# How far can you trust $\eta^2/2$?

An iterative solver for the electron energies of a small model crystal adds a new vector to its search space. The vector is almost a copy of an old one, $u$: it is proportional to $u+\eta w$, with $w$ of unit length and orthogonal to $u$ in the problem's inner product. The overlap matrix of the old and new unit vectors then has a smallest eigenvalue $s_{\min}\approx\eta^2/2$.

## The range of the formula

**1. In panel (a), why does the grey curve flatten at the right while the dashed line keeps climbing?**

The two unit vectors have overlap $c=1/\sqrt{1+\eta^2}$, and $s_{\min}=1-c$. Since $c$ stays positive, $s_{\min}$ can never reach 1. The next term of the expansion shows when this matters: $s_{\min}\approx\frac{\eta^2}{2}\left(1-\frac34\eta^2\right)$. At $\eta=0.1$ the simple formula is only about 0.75% too large.

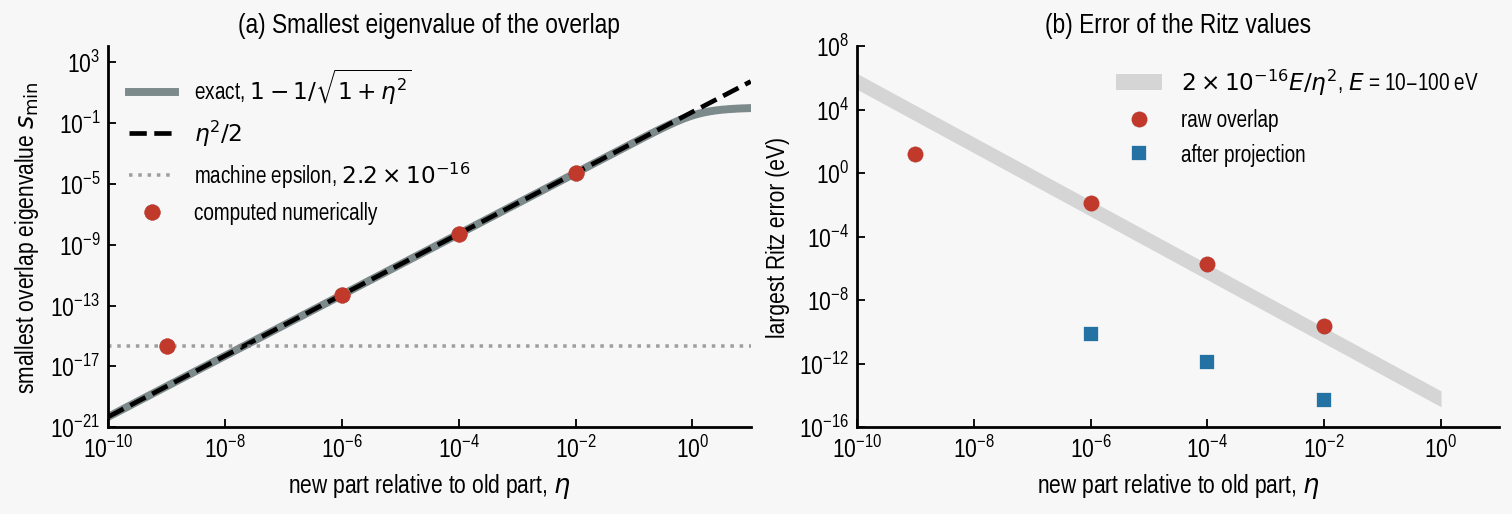

**2. The two curves agree all the way to the left edge. Does the formula also predict what a computer finds there?**

Follow the red dots: the leftmost has left the curves and sits on the dotted line. Matrix entries near 1 are stored with a relative precision of about $2.2\times10^{-16}$, so a smaller $s_{\min}$ is lost in rounding. The lines cross where $\eta^2/2=2.2\times10^{-16}$, at $\eta\approx2\times10^{-8}$. Trouble must begin somewhat before that. A safe range is $10^{-6}\le\eta\le10^{-1}$: the dots support its lower part, the exact curve its upper end.

## What it costs in energy

**3. You want the energies from the search space (the Ritz values) correct to $10^{-6}$ eV. How small may $\eta$ be with the raw overlap?**

Solving the problem magnifies rounding errors by $1/s_{\min}$, which gives the grey band in panel (b). Take its upper edge, $E=100$ eV:

$$\eta=\sqrt{\frac{2\times10^{-16}\times100}{10^{-6}}}\approx1.4\times10^{-4}.$$

So accurate energies demand a much larger $\eta$ than an accurate $s_{\min}$ does. The blue squares show the way out: with the old part projected out of the new vector first, even the leftmost square meets the target.

**4. The leftmost red dot in panel (b) lies far below the band. Has the magnification rule failed?**

Go back to the same $\eta$ in panel (a). The band assumes $s_{\min}=\eta^2/2$, but the computer worked with the larger value on the dotted line. Put that value into the rule, with a rounding error of $10^{-16}E$:

$$\frac{10^{-16}E}{2.2\times10^{-16}}\approx0.45\,E,$$

or about 5 to 45 eV for $E=10$–$100$ eV. Check the dot's height against this interval: it fits. The magnification rule still gives the right size in this run; what failed was the $s_{\min}$ fed into it. The error is smaller than the band predicts, yet as large as the electron energies themselves.